# Development of hydrogen silsesquioxane when removal slows itself

## Model and conventions

I treat a laterally uniform film of hydrogen silsesquioxane with initial thickness $H$. The warm alkaline developer touches its top surface at $t=0$. Two thicknesses enter, and I keep them apart by name:

- $h(t)$ is the thickness already removed, with $h(0)=0$.
- $r(t)=H-h(t)$ is the thickness still remaining, with $r(0)=H$.

The removal rate $v=dh/dt$ is positive. My premise is that surface charge or crosslinking accumulates as material leaves, and that each further removed increment $dh$ lowers the rate by the fraction $dh/h_0$, with constant $h_0$:

$$\frac{dv}{v}=-\frac{dh}{h_0}\quad\Rightarrow\quad v=v_0\,e^{-h/h_0}.$$

Here $v_0$ is the rate at the untouched surface, and $h_0$ is the removed thickness over which the rate falls by a factor $e$. The developer's temperature enters through $v_0$ alone.

For numbers I use a model film with $H$ = 60 nm and a development time of 60 s. The parameters are assumed: $h_0$ = 10 nm, and $v_0$ = 4 nm/s in the role of the fitted prefactor of the warm developer. For comparison I take a cooler developer with the same $h_0$ and an assumed $v_0$ = 1 nm/s. The results are those of this model film.

## First attempt (wrong)

**This attempt is wrong, and so is its answer.** I keep it here to locate the fault.

I argued that the inhibition sits in the film, so the film's thickness belongs in the exponent. With $r$ as the variable I wrote

$$\frac{dr}{dt}=-v_0\,e^{-r/h_0}.\tag{W}$$

Separating the variables and integrating from $r=H$ at $t=0$ gives

$$h_0\left(e^{H/h_0}-e^{r/h_0}\right)=v_0t,$$

and therefore

$$r=h_0\ln\!\left(e^{H/h_0}-\frac{v_0t}{h_0}\right).$$

Subtracting from $H$ gives the removed thickness of this attempt, which I label $h_W$:

$$h_W=-h_0\ln\!\left(1-\frac{v_0t}{h_0}e^{-H/h_0}\right).$$

For the warm developer this yields 0.613 nm removed after 60 s, with 59.4 nm left standing. After 600 s it yields 9.04 nm removed.

## The symptom

I differentiate the answer:

$$\frac{dh_W}{dt}=\frac{v_0\,e^{-H/h_0}}{1-(v_0t/h_0)\,e^{-H/h_0}}.$$

The denominator shrinks as $t$ grows, so the removal speeds up. In the warm developer the rate climbs from 0.00992 nm/s at the start to 0.0245 nm/s at 600 s. The premise demands the opposite, since every removed increment has to lower the rate.

The starting value gives the fault away a second time. At $t=0$ nothing has been removed, so the rate must be $v_0$. The attempt gives $v_0e^{-H/h_0}$ instead, which makes the initial rate depend on how much film lies underneath.

One check that I tried first does not expose the fault. The time to clear the whole film, from setting $r=0$, is

$$t_c=\frac{h_0}{v_0}\left(e^{H/h_0}-1\right).$$

The premise gives the same clearing time, because

$$\int_0^H\frac{dh}{v_0e^{-h/h_0}}=\int_0^H\frac{dr}{v_0e^{-r/h_0}}.$$

The two integrals differ in the name of the variable and in nothing else. For the warm developer both give 1006 s. Agreement at the end point therefore says nothing about which thickness stands in the exponent.

## The faulty line

The fault is in line (W). The steps after it are sound, and the resulting $r(t)$ does satisfy (W). But (W) contains the remaining thickness where the premise contains the removed thickness. Written in terms of $r$, the premise reads

$$\frac{dr}{dt}=-v_0\,e^{-(H-r)/h_0}.$$

At one and the same state of the film, the wrong rate divided by the right one is

$$\frac{e^{-r/h_0}}{e^{-h/h_0}}=e^{-(H-2h)/h_0}.$$

The ratio is below 1 while less than half the film is gone, equals 1 at $h=H/2$, and exceeds 1 afterwards. The slip thus makes the upper half of the film dissolve too slowly and the lower half too fast.

## Mended derivation

I start again from the removed thickness:

$$\frac{dh}{dt}=v_0\,e^{-h/h_0},\qquad h(0)=0.$$

Separating the variables,

$$\int_0^h e^{h'/h_0}\,dh'=v_0\int_0^t dt',$$

$$h_0\left(e^{h/h_0}-1\right)=v_0t,$$

and solving for $h$,

$$\boxed{h(t)=h_0\ln\!\left(1+\frac{v_0t}{h_0}\right)},\qquad 0\le t\le t_c.$$

The upper limit on $t$ is the moment when $h=H$. Before that moment $H$ does not appear in $h(t)$.

The rate follows by differentiation:

$$v(t)=\frac{v_0}{1+v_0t/h_0}.$$

It starts at $v_0$ and falls steadily, as the premise requires. Once $v_0t\gg h_0$ it approaches $h_0/t$, which no longer contains $v_0$. This is the sense in which the development limits itself: the rate keeps falling, but it does not reach zero at any finite time, and the logarithm has no ceiling of its own.

### What a decade of time removes

With $\tau=v_0t/h_0$, extending the development from $t$ to $10t$ removes

$$h(10t)-h(t)=h_0\ln\frac{1+10\tau}{1+\tau}=h_0\ln10-h_0\ln\!\left(1+\frac{9}{1+10\tau}\right),$$

provided that the film lasts until $10t$. The last term is positive, so a decade removes less than $h_0\ln10$. The term vanishes as $\tau$ grows, so in a sufficiently thick film the later decades approach

$$h_0\ln10\approx$$ 2.303 $h_0$.

For the warm developer, the decade from 60 s to 600 s removes 22.7 nm, against a limiting value of 23.0 nm.

## Size of the error in the warm developer

The table sets the two results side by side. All thicknesses are removed thicknesses in nm.

| Developer | Time in s | Mended $h$ | Wrong $h_W$ | Shortfall $h-h_W$ |
|---|---|---|---|---|
| warm | 60 | 32.2 | 0.613 | 31.6 |
| warm | 600 | 54.8 | 9.04 | 45.8 |
| cooler | 60 | 19.5 | 0.150 | 19.3 |

At 60 s in the warm developer, the mended removal is 52.5 times the wrong one.

The sign of the error is the same at every time between start and clearing. The mended curve has a falling slope and the wrong curve a rising one, while both run from $h=0$ at $t=0$ to $h=H$ at $t=t_c$. The straight line between these points separates them, with the mended curve above. In fact the wrong curve is the mended one run backwards:

$$h_W(t)=H-h(t_c-t).$$

### The largest shortfall

The shortfall is greatest where the two rates agree:

$$\frac{v_0}{1+\tau}=\frac{v_0}{e^{H/h_0}-\tau}\quad\Rightarrow\quad \tau=\frac{e^{H/h_0}-1}{2},$$

which is $t=t_c/2$. There $h_W=H-h$, so the shortfall is $2h-H$:

$$(h-h_W)_{\max}=2h_0\ln\frac{1+e^{H/h_0}}{2}-H=2h_0\ln\cosh\frac{H}{2h_0}.$$

For the model film this is 46.2 nm out of 60 nm, reached in the warm developer at 503 s. The prefactor $v_0$ has dropped out. A warmer developer therefore leaves the largest error as it is and brings it forward in time, in proportion to $1/v_0$.

How far apart do the mended and the wrong result lie between start and clearing? The plot shows both removed thicknesses against time for the warm developer, with $H$ = 60 nm, $h_0$ = 10 nm and $v_0$ = 4 nm/s, together with the straight line between their common end points. The mended curve climbs steeply at the start and the wrong one only towards the end, and the gap between them is widest at the marked time $t_c/2$.

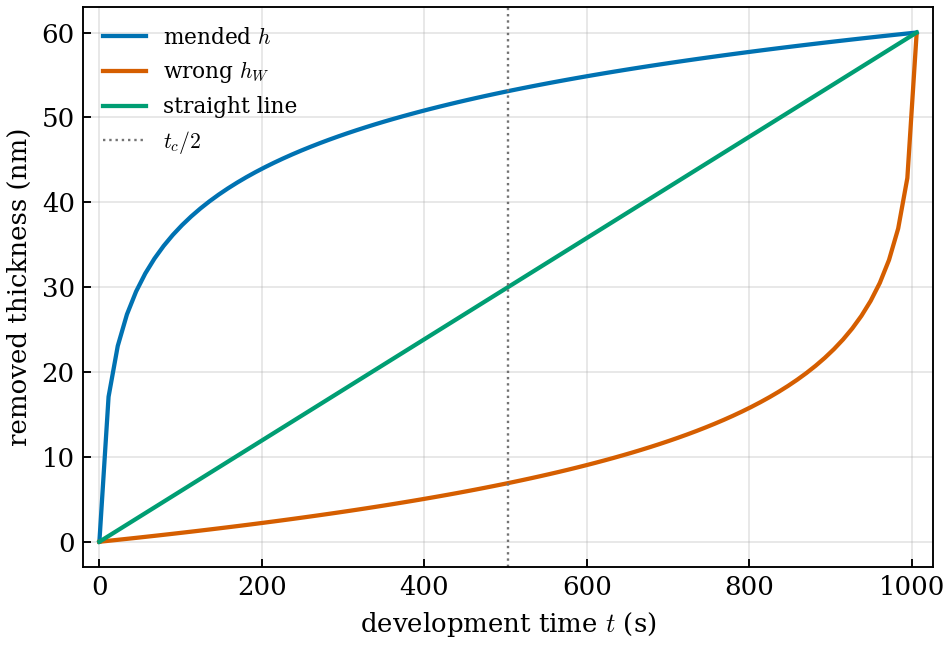

### What the larger prefactor does

The slip also distorts the benefit of warming. In the mended result, going from the cooler to the warm developer at fixed time adds

$$h_{\rm warm}-h_{\rm cool}=h_0\ln\frac{1+\tau_{\rm warm}}{1+\tau_{\rm cool}}<h_0\ln\frac{v_{0,\rm warm}}{v_{0,\rm cool}}.$$

At 60 s the gain is 12.7 nm, below the bound of 13.9 nm. A prefactor larger by a factor of 4 multiplies the removed thickness by 1.65. The wrong formula multiplies it by 4.09, more than the ratio of the prefactors, because $-\ln(1-x)$ grows faster than in proportion to $x$.

### What the slip does to a fitted prefactor

Suppose I keep $h_0$ and $H$ and obtain $v_0$ from a single reading $h$ at time $t$. The mended formula gives

$$v_0=\frac{h_0}{t}\left(e^{h/h_0}-1\right),$$

whereas the wrong one gives

$$v_{0,W}=\frac{h_0}{t}\,e^{H/h_0}\left(1-e^{-h/h_0}\right).$$

Since $1-e^{-h/h_0}=e^{-h/h_0}(e^{h/h_0}-1)$, their ratio is

$$\frac{v_{0,W}}{v_0}=e^{(H-h)/h_0}.$$

The fitted prefactor is inflated by the exponential of the remaining thickness. As a made-up reading I take the mended model's own value, 32.2 nm at 60 s. The wrong fit then returns 64.5 nm/s instead of 4 nm/s, an inflation by a factor of 16.1. It reproduces the reading it was fitted to, so that point cannot reveal the slip.

A second time can. Clearing time scales as $1/v_0$, so the inflated prefactor predicts a cleared film at 62.3 s, while the mended model clears it at 1006 s. At 600 s the mended model still has 5.15 nm of film standing, and the wrong fit has none.